\subsection*{The general operator}

\textbf{Student.} A meta-GGA depends on the orbitals through the kinetic energy density, and its variation is supposed to give a differential operator with a position-dependent mass. An electron has one mass. Why should I believe that this operator is anything but a potential written in an awkward way?

\textbf{Lecturer.} We derive the operator first, and then test it on a model whose energy is a polynomial in a few coefficients. We use Hartree atomic units, $\hbar=m_e=1$, and give both spins the same orbitals and equal shares of each occupation. The spatial orbitals $\phi_i$ are orthonormal in a cell of volume $\Omega$, obey Bloch boundary conditions and have occupations $0\le f_i\le 2$. With integrals running over the cell,
\begin{equation}
n=\sum_i f_i|\phi_i|^2,\qquad
\tau=\frac12\sum_i f_i|\nabla\phi_i|^2,\qquad
E_{xc}=\int e(n,\nabla n,\tau)\,d^3r ,
\label{eq:def}
\end{equation}
where $e$ is a real, smooth energy per volume. Vary $\phi_i^*$ at fixed $\phi_i$ and $f_i$. Then $\delta n=f_i\phi_i\,\delta\phi_i^*$, and the chain rule gives
\begin{equation}
\delta E_{xc}=\int\left[\frac{\partial e}{\partial n}\,\delta n
+\frac{\partial e}{\partial\nabla n}\cdot\nabla\delta n
+\frac{f_i}{2}\frac{\partial e}{\partial\tau}\,\nabla\phi_i\cdot\nabla\delta\phi_i^*\right]d^3r .
\end{equation}
Integrate the last two terms by parts. The Bloch phases of $\phi_i$ and $\delta\phi_i^*$ cancel, so the surface terms from opposite faces of the cell cancel too. What remains is $\delta E_{xc}/\delta\phi_i^*=f_i\,\hat h_{xc}\phi_i$, with
\begin{equation}
\hat h_{xc}\phi=v\phi-\frac12\nabla\cdot(w\nabla\phi),\qquad
v=\frac{\partial e}{\partial n}-\nabla\cdot\frac{\partial e}{\partial\nabla n},\qquad
w=\frac{\partial e}{\partial\tau}.
\label{eq:op}
\end{equation}
The kinetic energy $\int\tau\,d^3r$ is the special case $v=0$, $w=1$. If $V$ is the external plus Hartree potential, making the total energy stationary with orthonormal orbitals gives the generalised Kohn--Sham equation
\begin{equation}
-\frac12\nabla\cdot\left(\frac{1}{m(\mathbf r)}\nabla\phi_i\right)+(V+v)\phi_i=\varepsilon_i\phi_i,
\qquad \frac{1}{m(\mathbf r)}=1+w(\mathbf r).
\label{eq:gks}
\end{equation}
The mass $m(\mathbf r)$ is the name of the coefficient between the two gradients. The same operator acts on every orbital, and its further eigenfunctions define the empty levels.

\textbf{Student.} Expanding the divergence gives $-\frac12w\nabla^2\phi-\frac12\nabla w\cdot\nabla\phi$. A first derivative with a real coefficient does not look Hermitian.

\textbf{Lecturer.} The two pieces have to be taken together. For functions $\psi$ and $\phi$ with the same Bloch condition, one integration by parts gives
\begin{equation}
\langle\psi|\hat h_{xc}|\phi\rangle
=\int\left(v\,\psi^*\phi+\frac12\,w\,\nabla\psi^*\cdot\nabla\phi\right)d^3r
=\langle\phi|\hat h_{xc}|\psi\rangle^* ,
\label{eq:herm}
\end{equation}
because $v$ and $w$ are real. Now take plane waves $|q\rangle=\exp(iqx)/\sqrt\Omega$, and define Fourier coefficients by $v_G=\Omega^{-1}\int v\exp(-iGx)\,d^3r$, and likewise $w_G$. Then
\begin{equation}
\langle p|\hat h_{xc}|q\rangle=v_{p-q}+\frac12\,pq\,w_{p-q}.
\label{eq:pw}
\end{equation}
The matrix element of a multiplicative potential is fixed by the difference $p-q$. The second term contains the product $pq$ as well, and that is what the model has to detect.

\subsection*{Two plane waves}

\textbf{Student.} You have used the same integration by parts twice. Give me a case in which I can find the matrix without it.

\textbf{Lecturer.} A single plane wave has uniform $n$ and $\tau$, and hence a uniform mass, so we need two. Take a cubic cell of edge $a$, with $\Omega=a^3$, and orbitals that depend on $x$ alone and change sign from $x$ to $x+a$. With $k=\pi/a$, restrict them to
\begin{equation}
\phi_i=c_{i+}|k\rangle+c_{i-}|{-k}\rangle .
\end{equation}
In place of the external and Hartree terms take the fixed potential $V(x)=-2U\cos 2kx$, with $U>0$. It attracts electrons to the planes $x=0,a,\dots$ and repels them from the planes halfway between, so this is a model of an ionic insulator with alternating anion and cation layers. For exchange and correlation take the model functional
\begin{equation}
e=\gamma\left(n\tau-\frac{|\nabla n|^2}{8}\right)=\gamma\,n\,(\tau-\tau_W),
\qquad \tau_W=\frac{|\nabla n|^2}{8n},
\label{eq:model}
\end{equation}
with a constant $\gamma>0$. It depends on all three arguments, so every term of Eq.~\eqref{eq:op} takes part.

The coefficients enter through two combinations,
\begin{equation}
N=\sum_i f_i\left(|c_{i+}|^2+|c_{i-}|^2\right),\qquad
z=\sum_i f_i\,c_{i+}c_{i-}^* ,
\end{equation}
the electron number and the complex amplitude of the density wave. Write $\zeta(x)=z\exp(2ikx)$, and let a prime denote $d/dx$. Equation~\eqref{eq:def} gives
\begin{equation}
n=\frac{N+2\,\mathrm{Re}\,\zeta}{\Omega},\qquad
\tau=\frac{k^2\,(N-2\,\mathrm{Re}\,\zeta)}{2\Omega},\qquad
n'=-\frac{4k\,\mathrm{Im}\,\zeta}{\Omega}.
\label{eq:fields}
\end{equation}
The cross term has opposite signs in $n$ and $\tau$ because the two wave numbers are opposite. It follows that $n\tau=k^2[N^2-4(\mathrm{Re}\,\zeta)^2]/(2\Omega^2)$ and $n'^2/8=2k^2(\mathrm{Im}\,\zeta)^2/\Omega^2$. In their difference the real and imaginary parts combine to $|\zeta|^2=|z|^2$, so $e$ is uniform and
\begin{equation}
E_{xc}=\frac{\lambda}{2}\left(N^2-4|z|^2\right),\qquad \lambda=\frac{\gamma k^2}{\Omega}.
\label{eq:exc}
\end{equation}
With $K=k^2/2$, the kinetic energy of either plane wave, the total energy of the model is
\begin{equation}
E=NK-2U\,\mathrm{Re}\,z+\frac{\lambda}{2}\left(N^2-4|z|^2\right).
\label{eq:etot}
\end{equation}

\textbf{Student.} That I can differentiate myself, imposing the normalisation afterwards through the eigenvalue. We have $\partial N/\partial c_{i+}^*=f_ic_{i+}$ and $\partial z^*/\partial c_{i+}^*=f_ic_{i-}$, while $z$ does not contain $c_{i+}^*$. Treating $c_{i-}^*$ in the same way, I get
\begin{equation}
\begin{pmatrix}\partial E_{xc}/\partial c_{i+}^*\\ \partial E_{xc}/\partial c_{i-}^*\end{pmatrix}
=f_i\,H_{xc}\begin{pmatrix}c_{i+}\\ c_{i-}\end{pmatrix},\qquad
H_{xc}=\lambda\begin{pmatrix}N&-2z\\ -2z^*&N\end{pmatrix}.
\label{eq:matrix}
\end{equation}
I see no mass in it.

\textbf{Lecturer.} Then compute the same matrix from the general formula. The partial derivatives of Eq.~\eqref{eq:model} are $\partial e/\partial n=\gamma\tau$, $\partial e/\partial n'=-\gamma n'/4$ and $\partial e/\partial\tau=\gamma n$. With Eq.~\eqref{eq:fields} and $n''=-8k^2\,\mathrm{Re}\,\zeta/\Omega$,
\begin{equation}
v=\gamma\tau+\frac{\gamma n''}{4}=\lambda\left(\frac N2-3\,\mathrm{Re}\,\zeta\right),\qquad
w=\gamma n=\frac{\lambda}{k^2}\left(N+2\,\mathrm{Re}\,\zeta\right).
\label{eq:vw}
\end{equation}
The Fourier coefficients are $v_0=\lambda N/2$, $v_{2k}=-3\lambda z/2$, $w_0=\lambda N/k^2$ and $w_{2k}=\lambda z/k^2$. Equation~\eqref{eq:pw} therefore gives
\begin{align}
\langle\pm k|\hat h_{xc}|{\pm k}\rangle&=\frac{\lambda N}{2}+\frac{\lambda N}{2}=\lambda N,\\
\langle k|\hat h_{xc}|{-k}\rangle&=-\frac{3\lambda z}{2}-\frac{\lambda z}{2}=-2\lambda z .
\end{align}
This is your matrix, for every $N$ and $z$. In each line the second contribution comes from the mass term: it supplies half of the diagonal element and a quarter of the off-diagonal one.

\textbf{Student.} But the multiplicative potential $\lambda(N-4\,\mathrm{Re}\,\zeta)$ has the same four matrix elements. Your model seems to prove my point.

\textbf{Lecturer.} Ask for one more element with the same difference of wave numbers, the one from $k$ to $3k$. Your potential gives $-2\lambda z$ again. In the operator the product $pq$ changes from $-k^2$ to $3k^2$, and
\begin{equation}
\langle 3k|\hat h_{xc}|k\rangle=-\frac{3\lambda z}{2}+\frac{3\lambda z}{2}=0 .
\label{eq:third}
\end{equation}
Two elements with the same $p-q$ differ, so for $z\neq0$ no multiplicative potential equals $\hat h_{xc}$.

There is a second consequence. Since $v$ and $w$ consist of the harmonics $0$ and $\pm2k$, the operator could lead out of our basis to $|{\pm3k}\rangle$ and nowhere else. Equation~\eqref{eq:third} and its counterpart $\langle -3k|\hat h_{xc}|{-k}\rangle=0$ close that route. Your matrix thus describes the whole action of the differential operator on the two plane waves. The restriction of the basis affects $V$, which does couple $k$ to $3k$, and it remains a premise of the model for that term.

\subsection*{The self-consistent solution}

\textbf{Student.} The matrix depends on $z$, and $z$ depends on its eigenvectors. You still have a nonlinear problem to solve.

\textbf{Lecturer.} We can minimise Eq.~\eqref{eq:etot} directly. The density matrix $\rho_{\mu\nu}=\sum_if_ic_{i\mu}c_{i\nu}^*$, with $\mu,\nu=\pm$, has the off-diagonal element $z$ and the eigenvalues $f_1\ge f_2$. For a Hermitian $2\times2$ matrix,
\begin{equation}
(f_1-f_2)^2=(\rho_{++}-\rho_{--})^2+4|z|^2 ,
\end{equation}
so $|z|\le(f_1-f_2)/2$. Because $U$ and $\lambda$ are positive, the energy at fixed $N$ is lowest when $z$ is real, positive and as large as possible. The bound is reached by
\begin{equation}
\phi_1=\sqrt{\frac2\Omega}\,\cos kx,\qquad
\phi_2=\sqrt{\frac2\Omega}\,\sin kx,\qquad
z=\frac{f_1-f_2}{2},
\label{eq:orbitals}
\end{equation}
with $\phi_1$ filled first. For two electrons $f_1=2$, $f_2=0$ and $z=1$. Adding the kinetic energy and $V$ to Eq.~\eqref{eq:matrix} gives
\begin{equation}
H=\begin{pmatrix}K+2\lambda&-U-2\lambda\\ -U-2\lambda&K+2\lambda\end{pmatrix},\qquad
\varepsilon_1=K-U,\qquad \varepsilon_2=K+U+4\lambda .
\label{eq:levels}
\end{equation}
The eigenvectors $(1,1)/\sqrt2$ and $(1,-1)/\sqrt2$ are $\phi_1$ and $\phi_2$ up to a phase, so the solution is self-consistent. Let $g=2\gamma/\Omega$ be the cell average of $w$ for two electrons; then $\lambda=gK$. The mass and the gap are
\begin{equation}
\frac1{m(x)}=1+2g\cos^2kx,\qquad
\Delta=\varepsilon_2-\varepsilon_1=2U+4gK .
\label{eq:gap}
\end{equation}

\textbf{Student.} Something is wrong. With $N=2$ and $z=1$, Eq.~\eqref{eq:exc} gives $E_{xc}=0$. How can a term that contributes no energy open the gap by $4\lambda$?

\textbf{Lecturer.} The zero is correct. For one real orbital, $n=f_1\phi_1^2$ and $\tau=f_1\phi_1'^2/2=\tau_W$, so $e$ vanishes. Its partial derivatives do not vanish: Eq.~\eqref{eq:vw} gives $v=\lambda(1-3\cos2kx)$ and $w=2\lambda(1+\cos2kx)/k^2$. Apply the two parts of the operator to each orbital, using the product formulas for sines and cosines:
\begin{align}
v\cos kx&=-\frac{\lambda}{2}\cos kx-\frac{3\lambda}{2}\cos3kx,\label{eq:vcos}\\
-\frac12\left[w\,(\cos kx)'\right]'&=\frac{\lambda}{2}\cos kx+\frac{3\lambda}{2}\cos3kx,\\
v\sin kx&=\frac{5\lambda}{2}\sin kx-\frac{3\lambda}{2}\sin3kx,\label{eq:vsin}\\
-\frac12\left[w\,(\sin kx)'\right]'&=\frac{3\lambda}{2}\sin kx+\frac{3\lambda}{2}\sin3kx .
\end{align}
Adding them in pairs, we find at every point
\begin{equation}
\hat h_{xc}\phi_1=0,\qquad \hat h_{xc}\phi_2=4\lambda\,\phi_2 .
\label{eq:action}
\end{equation}
The mass term raises $\phi_2$ three times as much as $\phi_1$. By Eq.~\eqref{eq:herm} it weights the squared slope with $w$, and at $x=0$, where $w$ is largest, $\phi_2$ is steepest while $\phi_1$ is flat. Equation~\eqref{eq:action} also answers your first objection in real space. A multiplicative potential that annihilated $\phi_1$ would vanish wherever $\cos kx\neq0$, and could not shift $\phi_2$.

\textbf{Student.} An empty orbital does not enter the energy at all. Why should its eigenvalue mean anything?

\textbf{Lecturer.} Occupy it and see what it costs. Inserting $N=f_1+f_2$ and $z=(f_1-f_2)/2$ into Eq.~\eqref{eq:etot} gives
\begin{equation}
E=f_1(K-U)+f_2(K+U)+2\lambda f_1f_2 .
\label{eq:occ}
\end{equation}
For $0\le N\le2$ the ground state has $f_1=N$ and $f_2=0$, and $E(N)$ is a straight line of slope $K-U=\varepsilon_1$. For $2\le N\le4$ it has $f_1=2$ and $f_2=N-2$, and the slope is $K+U+4\lambda=\varepsilon_2$. The ionisation energy minus the electron affinity is therefore
\begin{equation}
\left[E(1)-E(2)\right]-\left[E(2)-E(3)\right]=2U+4\lambda=\Delta .
\label{eq:ia}
\end{equation}
No operator was used in this calculation. With $\gamma=0$ the two-electron system would have the same orbital, density and energy, but the gap $2U$. The additional $4\lambda$ is the jump of $dE_{xc}/dN$ at $N=2$, and the operator contains that jump in its eigenvalues. The equality for whole electrons rests on two properties of this model: the orbitals do not change with $N$, and Eq.~\eqref{eq:occ} is linear in each occupation.

\subsection*{The ordering, with numbers}

\textbf{Student.} Hermiticity does not fix where the mass stands. The operator $-\frac14(w\,\partial_x^2+\partial_x^2\,w)$ is Hermitian too, and for constant $w$ it equals yours. Why can I not use it, or drop the mass term and keep $v$?

\textbf{Lecturer.} The energy decides. Your ordering has the matrix element $\frac14(p^2+q^2)w_{p-q}$. This exceeds $\frac12pq\,w_{p-q}$ by $\frac14(p-q)^2w_{p-q}$, which is the element of an extra potential $-w''/4$. The diagonal of $H_{xc}$ stays the same, but the off-diagonal element becomes $-3\lambda z/2+\lambda z/2=-\lambda z$. For two electrons the levels then shift by $\lambda$ and $3\lambda$, where Eq.~\eqref{eq:occ} demands $0$ and $4\lambda$. If you drop the mass term, Eqs.~\eqref{eq:vcos} and \eqref{eq:vsin} give the shifts $-\lambda/2$ and $5\lambda/2$.

For numbers, assume the model parameters $a=2.5$~\AA, $U=2$~eV and $g=0.1$. Then $K=6.02$~eV and $\lambda=0.602$~eV. The mass runs from 0.833 electron masses on the anion planes to one electron mass on the cation planes. Integrating $\tau+Vn+e$ over the cell with the orbitals of Eq.~\eqref{eq:orbitals} gives $E(1)=4.02$~eV, $E(2)=8.03$~eV and $E(3)=18.46$~eV. Their successive differences form the first row of the table, and the other rows are eigenvalues for two electrons.

\begin{center}
\begin{tabular}{lccc}
\hline
 & lower (eV) & upper (eV) & gap (eV)\\
\hline
Total-energy differences & 4.02 & 10.42 & 6.41\\
Operator of Eq.~\eqref{eq:op} & 4.02 & 10.42 & 6.41\\
Other Hermitian ordering & 4.62 & 9.82 & 5.20\\
Mass term dropped & 3.72 & 9.52 & 5.80\\
No functional, $\gamma=0$ & 4.02 & 8.02 & 4.00\\
\hline
\end{tabular}
\end{center}

All four matrices have the eigenvectors $\phi_1$ and $\phi_2$, with $\phi_1$ lower, so the density cannot tell them apart. The energy differences can: of the four, the operator of Eq.~\eqref{eq:op} is the one that reproduces them.

The four gaps fan out as straight lines from the common value of 4.00~eV when they are plotted against the coupling $g$, with $a=2.5$~\AA\ and $U=2$~eV held fixed. The steepest line belongs to the full operator and equals the ionisation energy minus the electron affinity at every $g$. Of its rise above the gap without a functional, dropping the mass term keeps three quarters and the other Hermitian ordering only half.

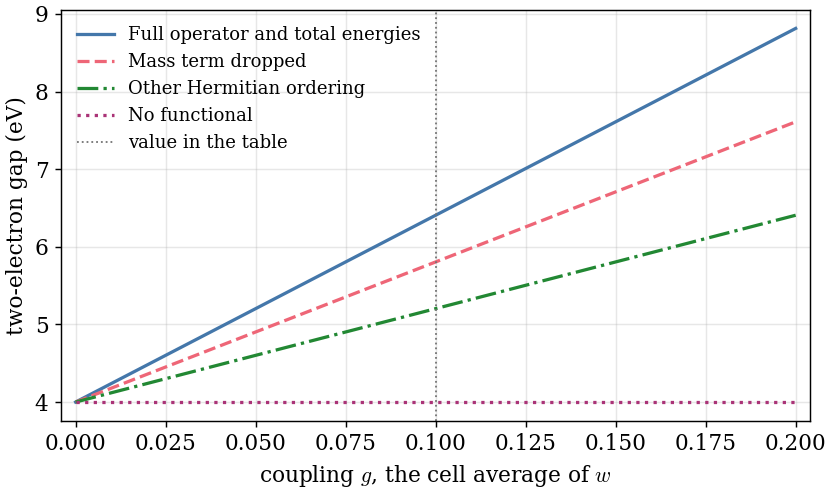

\subsection*{Back to the general functional}

\textbf{Student.} Your functional was built to be solvable. What survives if I want MgO with the TASK functional?

\textbf{Lecturer.} Equations~\eqref{eq:op} to \eqref{eq:pw} used no property of the model. TASK exchange has the form
\begin{equation}
e=-\frac{3k_Fn}{4\pi}\,F(s,\alpha),\qquad
s=\frac{|\nabla n|}{2k_Fn},\qquad
\alpha=\frac{D}{\frac{3}{10}k_F^2n},
\end{equation}
with an enhancement factor $F$, the local Fermi wave number $k_F=(3\pi^2n)^{1/3}$ and $D=\tau-\tau_W$. So $\tau$ enters through the same difference $D$ as in Eq.~\eqref{eq:model}. Take $n>0$, $F$ smooth at the values of $s$ and $\alpha$ that occur, and a correlation term that does not contain $\tau$. The chain rule then gives
\begin{equation}
\frac1{m(\mathbf r)}=1-\frac{5}{2\pi k_F}\,\frac{\partial F}{\partial\alpha}.
\end{equation}
Wherever $F$ falls with $\alpha$, $w$ is positive and the mass is below one, as in the model. At the model's mean density $2/\Omega$ we have $k_F=0.825$ in atomic units, and the assumed value $w=g$ corresponds to a slope $\partial F/\partial\alpha=-2\pi k_Fg/5=-0.104$.

The level shifts have a general form as well. Add a small occupation $\delta f$ in a normalised orbital $\psi$, keeping the other orbitals fixed. Then $\delta n=|\psi|^2\delta f$ and $\delta\tau=\frac12|\nabla\psi|^2\delta f$, so by Eq.~\eqref{eq:herm} the first-order change of $E_{xc}$ is $\langle\psi|\hat h_{xc}|\psi\rangle\,\delta f$. The change of $D$ is a complete square:
\begin{equation}
\frac{\delta D}{\delta f}
=\frac{|\nabla\psi|^2}{2}-\frac{\nabla n\cdot\nabla|\psi|^2}{4n}+\frac{|\nabla n|^2|\psi|^2}{8n^2}
=\frac12\left|\nabla\psi-\frac{\nabla n}{2n}\,\psi\right|^2 .
\end{equation}
Write $e=\bar e(n,\nabla n,D)$, so that $\partial\bar e/\partial D=w$. Let $\bar v$ be formed from $\bar e$ as $v$ is from $e$, with the partial derivatives taken at fixed $D$. Computing the same change of $E_{xc}$ in these variables gives
\begin{equation}
\langle\psi|\hat h_{xc}|\psi\rangle
=\int\bar v\,|\psi|^2\,d^3r
+\frac12\int w\left|\nabla\psi-\frac{\nabla n}{2n}\,\psi\right|^2d^3r .
\label{eq:square}
\end{equation}
For $w\ge0$ the second term cannot be negative, and it vanishes for an orbital proportional to $\sqrt n$.

\textbf{Student.} Then it should reproduce Eq.~\eqref{eq:action}. In the model $\bar e=\gamma nD$, so $\bar v=\gamma D$, which is zero for two electrons. Between the nodes of the density, $\phi_1$ is proportional to $\sqrt n$ and is not shifted. For $\phi_2$ the expression between the bars is $\sqrt{2/\Omega}\;k/\cos kx$. Its square is multiplied by $w=2g\cos^2kx$, so the integrand is constant and has a finite limit at the nodes. The shift is $2gk^2=4\lambda$, as before. Does a positive $w$ then open the gap of any insulator?

\textbf{Lecturer.} That does not follow. With several occupied orbitals the highest one need not be proportional to $\sqrt n$, so both band edges can be raised by the second term of Eq.~\eqref{eq:square}, and $\bar v$ contributes too. The contribution to the gap is the difference of two such expectation values, and for MgO it has to be evaluated with the orbitals and density of MgO.

The model can be matched to the compiled gap of MgO at $\Gamma$, $E_g=7.83$~eV (Miglio 2020). Setting $\Delta=E_g$ in Eq.~\eqref{eq:gap} gives
\begin{equation}
g=\frac{E_g-2U}{4K}=0.159,
\end{equation}
and a smallest mass of 0.759 electron masses. These values rest on the assumed $a$ and $U$, so they belong to the model and are no prediction for MgO or for TASK. One gap fixes the sum $2U+4gK$ and leaves its division between potential and functional open. Within the model the two-electron energy $2(K-U)$ determines $U$ and is independent of $g$, while the energy to add a third electron, $K+U+4gK$, determines $g$ and equals the empty eigenvalue of the operator with the mass $1/m=1+\partial e/\partial\tau$.